# Projector-based embedding: exactness and the $1/\mu$ error of the level shift

## The split and the claims

**Student:** I want to treat a Li⁺ ion in a gate oxide as one subsystem, and its oxygen shell with the rest of the oxide as the other. Splitting the density leaves a non-additive kinetic energy. How does a projector remove it?

**Lecturer:** By splitting the orbitals. Take a finite closed-shell cluster with fixed nuclei, and real orbitals in a finite orthonormal basis. An $n$-orbital state is a density matrix $\gamma=2p$, where $p$ is a projector of rank $n$. The Kohn–Sham energy is

$$E[\gamma]=\operatorname{tr}(h\gamma)+G[\gamma],\qquad g[\gamma]=\partial G/\partial\gamma .$$

Here $h$ is the kinetic operator $t$ plus the external potential, and $G$ is the Hartree and exchange–correlation energy, taken to be smooth. Let $\gamma_0$ be a self-consistent $N$-orbital state, with energy $E_0$ and Kohn–Sham matrix $F=h+g[\gamma_0]$.

Rotate the occupied orbitals among themselves and divide them into $N_A$ active orbitals $a$ and $N_B$ environment orbitals $b$. Let $P_A$, $P_B$ and $P_V$ project on these two sets and on the empty orbitals. Then $\gamma_0=\gamma_A+\gamma_B$, with $\gamma_A=2P_A$ and $\gamma_B=2P_B$. Self-consistency means $[F,\gamma_0]=0$, or in blocks

$$F_{AV}=0,\qquad F_{BV}=0. \tag{1}$$

The block $F_{AB}$ need not vanish, because the rotated orbitals need not be eigenvectors of $F$. Since the two sets are orthogonal, the determinant built from both has the kinetic energy $\operatorname{tr}(t\gamma_A)+\operatorname{tr}(t\gamma_B)$, with no non-additive remainder.

**Student:** So $T_s^{\rm nad}=T_s[\rho_A+\rho_B]-T_s[\rho_A]-T_s[\rho_B]$ is zero?

**Lecturer:** The orbital kinetic energy is additive, but that density functional need not vanish. $T_s[\rho_A]$ is the least kinetic energy of any determinant with density $\rho_A$, and the active orbitals need not attain it. Put six free electrons on a ring with angle $\phi$ and levels $\kappa m^2$, $m$ an integer. Give the constant orbital to $B$, and $\cos\phi$ and $\sin\phi$ to $A$. The kinetic energy is $4\kappa$, all of it in $A$. The uniform density $\rho_A$ also comes from the orbitals $1$ and $e^{i\phi}$, a four-electron ground state with kinetic energy $2\kappa$. Hence $T_s^{\rm nad}=2\kappa$. We work with density matrices and do not need this functional.

**Student:** Then something must keep the active orbitals orthogonal to $B$ while I vary them.

**Lecturer:** That is the level shift $\mu>0$. Freeze $\gamma_B$, let $\gamma$ be any $N_A$-orbital state, and define

$$L_\mu[\gamma]=E[\gamma+\gamma_B]+\mu q,\qquad q=\operatorname{tr}(\gamma P_B). \tag{2}$$

The leakage $q$ is non-negative, and it vanishes precisely when the orbitals of $\gamma$ are orthogonal to $B$. The derivative of $L_\mu$ is the embedded Kohn–Sham matrix $h_{\rm emb}[\gamma]+g[\gamma]$, where

$$h_{\rm emb}[\gamma]=h+g[\gamma+\gamma_B]-g[\gamma]+\mu P_B. \tag{3}$$

Call the embedded solution $\gamma_\mu$ and its energy $W(\mu)=L_\mu[\gamma_\mu]$, penalty included. Choose the active orbitals to diagonalise $F_{AA}$, with eigenvalues $\varepsilon_a$, and put

$$s_a=\sum_b|F_{ab}|^2,\qquad C=2\sum_a s_a=2\operatorname{tr}(F_{AB}F_{BA}).$$

There are three claims. First, the embedding is exact in the limit: $\gamma_\mu\to\gamma_A$ and $W\to E_0$ as $\mu\to\infty$. Second, with $F$ held fixed, the active levels of $F+\mu P_B$ obey

$$\varepsilon_a(\mu)=\varepsilon_a-\frac{s_a}{\mu}+O(\mu^{-2}),\qquad \varepsilon_a(\mu)+\mu\langle P_B\rangle_a=\varepsilon_a+O(\mu^{-2}), \tag{4}$$

where $\langle P_B\rangle_a$ is taken in the normalised eigenvector. Third, the self-consistent energy obeys

$$W=E_0-\frac{C}{\mu}+O(\mu^{-2}),\qquad W+\mu q=E_0+O(\mu^{-2}). \tag{5}$$

## First route: eliminating the environment block

**Lecturer:** Assume that the occupied levels of $F$ lie below the empty ones with a gap, and that the $\varepsilon_a$ are distinct. The embedded solution is to fill the $N_A$ lowest levels of its own matrix. Write that matrix as $K+\mu P_B$, with

$$K=F+\delta g,\qquad \delta g=g[\gamma+\gamma_B]-g[\gamma_0].$$

Let $Q$ denote the combined space of $A$ and $V$. An eigenvector with part $x$ in $Q$ and part $y$ in $B$ satisfies

$$K_{QQ}x+K_{QB}y=\varepsilon x,\qquad K_{BQ}x+(K_{BB}+\mu)y=\varepsilon y .$$

Solve the second equation for $y$ and insert it in the first:

$$y=-(\mu+K_{BB}-\varepsilon)^{-1}K_{BQ}\,x, \tag{6}$$

$$\left[K_{QQ}-K_{QB}(\mu+K_{BB}-\varepsilon)^{-1}K_{BQ}\right]x=\varepsilon x. \tag{7}$$

**Student:** You have inverted a matrix that contains the unknown level. It could be singular.

**Lecturer:** By Weyl's inequality, each level lies within the spectral norm $\|K\|$ of either $0$ or $\mu$. For $\mu>2\|K\|$ the two groups are separate. In the lower group $|\varepsilon|\le\|K\|$, so $\mu+K_{BB}-\varepsilon$ is positive definite, and its inverse is $1/\mu+O(\mu^{-2})$. As $\mu\to\infty$, therefore, $y$ vanishes and (7) becomes $K_{QQ}x=\varepsilon x$.

Now try $\gamma=\gamma_A$. Then $\delta g=0$, and by (1) the matrix $K_{QQ}$ falls into the blocks $F_{AA}$ and $F_{VV}$. Each $\varepsilon_a$ is an expectation value of $F$ in the occupied space, so it lies at or below the highest occupied level. The eigenvalues of $F_{VV}$ lie above the gap. Filling the $N_A$ lowest levels thus returns $\gamma_A$. The limiting problem is solved self-consistently by $\gamma_A$, and $\gamma_A+\gamma_B$ is the full Kohn–Sham state, with energy $E_0$.

**Student:** A solution at infinite $\mu$ does not give me a nearby one at finite $\mu$.

**Lecturer:** That takes one more premise. Equation (7) is smooth in $1/\mu$ at $1/\mu=0$, and because of the gap so is the map from the input $\gamma$ to the output $\gamma$. Assume that the linearisation of this map at $\gamma_A$ has no eigenvalue equal to one. The implicit function theorem then gives a solution with $\delta\gamma=\gamma_\mu-\gamma_A=O(1/\mu)$, and hence $\delta g=O(1/\mu)$.

The matrix in (7) is now

$$F_{QQ}+\delta g_{QQ}-\frac{F_{QB}F_{BQ}}{\mu}+O(\mu^{-2}).$$

Non-degenerate perturbation theory gives $x=a+O(1/\mu)$ and

$$\varepsilon_a(\mu)=\varepsilon_a+\delta g_{aa}-\frac{s_a}{\mu}+O(\mu^{-2}). \tag{8}$$

By (6) the components of $y$ are $y_b=-F_{ba}/\mu+O(\mu^{-2})$, so

$$\mu\langle P_B\rangle_a=\mu\sum_b y_b^2=\frac{s_a}{\mu}+O(\mu^{-2}). \tag{9}$$

At fixed $F$ we have $\delta g=0$, and (8) and (9) are the claim (4).

**Student:** But in a self-consistent calculation $\delta g_{aa}$ has the same order as $s_a/\mu$, and adding (9) does not cancel it.

**Lecturer:** Correct: the corrected level keeps the shift $\delta g_{aa}$, which is why (4) is stated at fixed $F$. The shift does cancel in the total energy. The gradient of $E$ at $\gamma_0$ is $F$ and $\delta\gamma$ is of first order, so

$$W=E_0+\operatorname{tr}[\gamma_\mu(F+\mu P_B)]-\operatorname{tr}(\gamma_AF)+O(\mu^{-2}).$$

The last trace is $2\sum_a\varepsilon_a$. The first follows from the sum of the filled levels:

$$\operatorname{tr}[\gamma_\mu(F+\mu P_B)]=2\sum_a\varepsilon_a(\mu)-\operatorname{tr}(\gamma_\mu\,\delta g).$$

Here $\operatorname{tr}(\gamma_\mu\delta g)=2\sum_a\delta g_{aa}+O(\mu^{-2})$, which removes the $\delta g_{aa}$ of (8). What remains is $W=E_0-C/\mu+O(\mu^{-2})$. Summing (9) over the doubly occupied orbitals gives $\mu q=C/\mu+O(\mu^{-2})$, and (5) follows.

**Student:** Suppose I split the canonical orbitals without rotating them.

**Lecturer:** Then $F_{AB}=0$ and $C=0$. The active orbitals are eigenvectors of $F+\mu P_B$ at every $\mu$. They are the lowest ones as soon as $\mu$ exceeds the highest eigenvalue of $F_{AA}$ minus the lowest of $F_{BB}$, so a finite shift reproduces $\gamma_A$ and $E_0$.

## Second route: minimising with a penalty

**Student:** Can you reach the result without the orbital equations?

**Lecturer:** Yes. Set aside the premises of the first route, and assume that $\gamma_0$ is the unique minimum of $E$ among $N$-orbital states. Define $\gamma_\mu$ as a minimiser of (2). One exists, because the $N_A$-orbital states in a finite basis form a compact set. The trial state $\gamma_A$ has $q=0$, so

$$W(\mu)\le E_0 .$$

**Student:** An energy below the ground state? That contradicts the variational principle.

**Lecturer:** The principle applies to $N$-orbital states. If $q>0$, some normalised orbital $b$ has $\langle b|\gamma|b\rangle>0$, and its occupation in $\gamma+\gamma_B$ exceeds two. That sum violates the Pauli principle and is not an $N$-orbital state.

The penalty removes the violation in the limit. Let $E_{\min}$ be the least value of $E[\gamma+\gamma_B]$ on the compact set. Then $\mu q\le E_0-E_{\min}$, so $q\to0$. Take any sequence $\mu\to\infty$ along which $\gamma_\mu$ converges, say to $\gamma_*$. This limit has $q=0$, so $\gamma_*+\gamma_B$ is an $N$-orbital state and its energy is at least $E_0$. On the other hand,

$$E[\gamma_\mu+\gamma_B]\le W(\mu)\le E_0$$

along the whole sequence. Both bounds together force $E[\gamma_*+\gamma_B]=E_0$, and uniqueness gives $\gamma_*=\gamma_A$. Every convergent sequence has this limit, so $\gamma_\mu\to\gamma_A$ and $W\to E_0$.

**Student:** That proves convergence, but gives no rate.

**Lecturer:** For the rate, introduce coordinates near $\gamma_A$. Let the matrix $X$ mix $B$ into the active orbitals, and let $Y$ mix in $V$. In the block order $A,B,V$, every nearby state is

$$\gamma=2ZMZ^{T},\qquad Z=\begin{pmatrix}1\\X\\Y\end{pmatrix},\qquad M=(1+X^TX+Y^TY)^{-1}.$$

The first-order change $\delta_1\gamma$ has the blocks $2X$, $2Y$ and their transposes. At second order the $AA$ block changes by $-2(X^TX+Y^TY)$, and the $BB$, $VV$ and $BV$ blocks are $2XX^T$, $2YY^T$ and $2XY^T$. With (1), Taylor's theorem gives

$$E[\gamma+\gamma_B]=E_0+4\operatorname{tr}(F_{AB}X)+R(X,Y)+\text{cubic terms},$$

$$\begin{aligned}R={}&2\operatorname{tr}(X^TF_{BB}X-XF_{AA}X^T)\\&+2\operatorname{tr}(Y^TF_{VV}Y)-2\operatorname{tr}(YF_{AA}Y^T)+\tfrac12G''(\delta_1\gamma,\delta_1\gamma).\end{aligned}$$

In the first line the trace is taken of each term separately, and $G''$ is the second derivative of $G$ at $\gamma_0$. The leakage is $q=2\operatorname{tr}(XMX^T)$. The energy is thus linear in $X$ at the origin, while the penalty is quadratic.

**Student:** Nothing penalises $Y$. Why should it be as small as $X$?

**Lecturer:** Assume that the minimum is stable at second order, meaning that $R(0,Y)$ is positive definite. Put $\lambda=1/\mu$ and $X=\lambda\xi$. Differentiating $q$, we find the conditions for a minimum:

$$\partial_XE+4(1-XMX^T)\,\xi M=0,\qquad \partial_YE-4\lambda\,YM\xi^T\xi M=0. \tag{10}$$

We know already that $X$ and $Y$ tend to zero, so the first condition gives $\xi\to-F_{BA}$. Both conditions are smooth in $\lambda$, $\xi$ and $Y$. At $\lambda=0$, $\xi=-F_{BA}$, $Y=0$, their Jacobian with respect to $\xi$ and $Y$ is block triangular. Its diagonal blocks are four times the identity and the Hessian of $R(0,Y)$, so it is invertible. By the implicit function theorem the minimiser is smooth in $\lambda$, with $\xi=-F_{BA}+O(\lambda)$ and $Y=\lambda\eta$ for a bounded $\eta$.

Insert this in (2) and complete the square:

$$L_\mu=E_0+\lambda\left\{2\operatorname{tr}[(\xi+F_{BA})^T(\xi+F_{BA})]-C\right\}+\lambda^2R(\xi,\eta)+O(\lambda^3).$$

The square contributes at order $\lambda^3$. At leading order the second condition in (10) says that $\eta$ minimises $R(-F_{BA},\eta)$. Therefore

$$W=E_0-\frac{C}{\mu}+\frac{D}{\mu^2}+O(\mu^{-3}),\qquad D=\min_\eta R(-F_{BA},\eta). \tag{11}$$

The response of the potential, $G''$, and the relaxation into empty orbitals enter $D$ and are absent from $C$.

**Student:** Now the correction. $W$ already contains the penalty $\mu q$, which is artificial. I would subtract it, yet you add it a second time.

**Lecturer:** Compute both. Since $L_\mu$ is stationary at $\gamma_\mu$, the Hellmann–Feynman theorem gives $dW/d\mu=q$. As $W$ is smooth in $\lambda$, we may differentiate (11):

$$\mu q=\frac{C}{\mu}-\frac{2D}{\mu^2}+O(\mu^{-3}).$$

It follows that

$$W-\mu q=E_0-\frac{2C}{\mu}+O(\mu^{-2}),\qquad W+\mu q=E_0-\frac{D}{\mu^2}+O(\mu^{-3}). \tag{12}$$

At leading order the leakage lowers the Kohn–Sham energy by $2C/\mu$, and the penalty returns half of that. Subtracting the penalty doubles the leading error, and adding it again cancels that error. This proves (5).

**Student:** You still owe me the single levels.

**Lecturer:** For those, hold $F$ fixed and assume the gap and distinct $\varepsilon_a$ again. By Ky Fan's theorem, twice the sum of the $k$ lowest levels is the minimum of $\operatorname{tr}[\gamma(F+\mu P_B)]$ over $k$-orbital states. This is a penalty problem of the same kind. For $k\le N_A$, its unique and stable minimum at $q=0$ consists of the $k$ lowest active orbitals. The other active orbitals now count as empty. Their coupling to $B$ adds a term in $XY^T$ to $R$, which changes neither the linear term nor $R(0,Y)$.

So the sum of the $k$ lowest levels is $\sum_{a\le k}(\varepsilon_a-s_a/\mu)+O(\mu^{-2})$, smooth in $\lambda$. The difference of two successive sums gives the first half of (4). The second half follows from $\langle P_B\rangle_a=d\varepsilon_a(\mu)/d\mu=s_a/\mu^2+O(\mu^{-3})$.

## A model of the ion and its first shell

**Student:** How large are these terms for the ion?

**Lecturer:** Take a model whose parameters are all assumed, so that the numbers belong to the model and not to a real oxide. One active orbital $a$ holds the electron pair of Li⁺. The environment consists of four orbitals, one on each of four oxygen neighbours, with no coupling among them. Each lies $\Delta$ = 40 eV above $\varepsilon_a$ and couples to $a$ with the matrix element $v$ = −2 eV. Their symmetric combination $b$, half their sum, couples with $f=2v$. For the energy take

$$E[\gamma_0+\delta\gamma]=E_0+\operatorname{tr}(F\,\delta\gamma)+\tfrac12U\,\delta n^2 .$$

Here $\delta n$ is the change in the occupation of the site function $a\cos\chi+b\sin\chi$, with assumed values $U$ = 20 eV and $\chi$ = 0.1 rad. The empty orbitals lie above all occupied ones. They and the other three shell combinations couple to neither $a$ nor $b$.

The embedded orbital is then $a\cos\theta+b\sin\theta$, with $q=2\sin^2\theta$ and $\delta n=2\sin\theta\sin(2\chi-\theta)$, and

$$L_\mu-E_0=2\left[(\Delta+\mu)\sin^2\theta+f\sin2\theta\right]+\tfrac12U\,\delta n^2. \tag{13}$$

Equation (11) gives $C=2f^2$ = 32 eV² and $D=2f^2(\Delta+U\sin^22\chi)$ = 1310 eV³. The table compares the numerical minimum of (13) with the leading terms. The shift is in eV and all other entries are in meV.

| $\mu$ | $W-\mu q-E_0$ | $W-E_0$ | $-C/\mu$ | $W+\mu q-E_0$ | $-D/\mu^2$ |
|---|---|---|---|---|---|
| 1000 | −60.3 | −30.7 | −32 | −1.20 | −1.31 |
| 10000 | −6.36 | −3.19 | −3.20 | −0.0129 | −0.0131 |
| 100000 | −0.640 | −0.320 | −0.320 | −1.30 × 10⁻⁴ | −1.31 × 10⁻⁴ |

**Student:** And the level itself?

**Lecturer:** Take $\mu$ = 10000 eV. At fixed $F$ the level differs from $\varepsilon_a$ by −1.59 meV, and by −0.00635 meV after $\mu\langle P_B\rangle$ is added. The self-consistent level is

$$\varepsilon_a(\mu)=\varepsilon_a+(\Delta+\mu)\sin^2\theta+f\sin2\theta+U\,\delta n\cos^2(\theta-\chi).$$

It lies above $\varepsilon_a$, by 1.53 meV before the correction and by 3.12 meV after it. With $\theta\approx-f/\mu$, the term left over in (8) is $\delta g_{aa}\approx-2Uf\sin2\chi\cos^2\chi/\mu$ = 3.15 meV. In this model the response of the potential thus reverses the sign of the level's error, while the energy follows (12).

At large shifts the errors of $W$ and $W-\mu q$ fall as $1/\mu$, a factor of two apart, while the error of the corrected energy $W+\mu q$ falls as $1/\mu^2$. The plot shows how far each energy lies below $E_0$ at the minimum of (13), with $\Delta$ = 40 eV, $v$ = −2 eV, $U$ = 20 eV and $\chi$ = 0.1 rad held fixed. The leading terms $C/\mu$ and $D/\mu^2$ describe the errors of $W$ and $W+\mu q$ only when $\mu$ is well above $D/C$ = 41 eV, and overestimate them at smaller shifts.

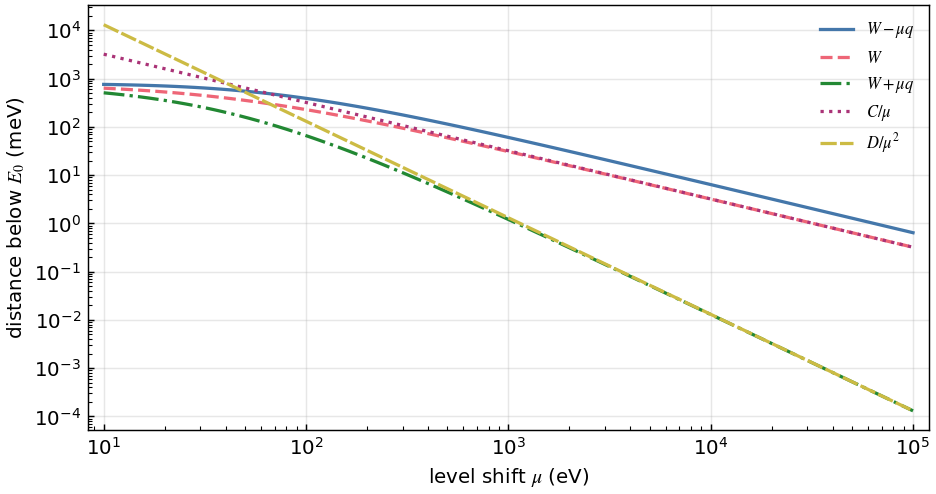

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** Both use closed shells, a finite basis and a smooth $G$, with the same basis and the same $G$ for the whole system and for the embedded problem. Both take $\gamma_B$ from a self-consistent solution of the whole system, which gave (1). Both expand in $1/\mu$ at a fixed basis and a fixed split. For the single levels in (4), both need a fixed $F$, the gap and distinct $\varepsilon_a$.

**Student:** And where do they differ?

**Lecturer:** The first route uses the gap, the filling of the lowest levels and distinct $\varepsilon_a$ throughout, and it needs a linearised self-consistency map without the eigenvalue one. It makes no comparison of $E_0$ with other energies, so $\gamma_0$ need not be the global minimum. It establishes one branch of solutions near $\gamma_A$ and yields the self-consistent levels (8).

The second route needs a unique global minimum for the limit, and a positive definite $R(0,Y)$ for the expansion. For the energy it uses neither the gap nor the order of the levels, and it allows degenerate $\varepsilon_a$. It shows that the global minimiser of (2) converges to $\gamma_A$, and it yields the coefficient $D$.

**Student:** Equation (3) updates the embedding potential with $\gamma$. May I freeze it at $h_{\rm emb}=h+g[\gamma_A+\gamma_B]-g[\gamma_A]+\mu P_B$?

**Lecturer:** Then replace (2) by

$$E_0+\operatorname{tr}\{h_{\rm emb}[\gamma_A]\,(\gamma-\gamma_A)\}+G[\gamma]-G[\gamma_A].$$

Apart from the penalty $\mu q$, this has the value $E_0$ and the gradient $F$ at $\gamma_A$, as before. The first route goes through with $\delta g=g[\gamma]-g[\gamma_A]$, provided the new self-consistency map meets the same condition, and it gives (5) with the same $C$. The second route needs the added premise that $\gamma_A$ is the unique and stable minimum of the new functional at $q=0$, because its values there need not be Kohn–Sham energies of $N$-orbital states.

**Student:** And if my environment orbitals do not lie in the occupied space of the ground state?

**Lecturer:** The compactness argument then makes $W$ tend to the least energy among the $N$-orbital states that contain those orbitals. The state $\gamma_0$ is not among them, so by uniqueness this limit lies above $E_0$. The energy $E[\gamma_\mu+\gamma_B]$ has the same limit, so $\mu q$ tends to zero, and the corrected energy $W+\mu q$ keeps the same excess over $E_0$.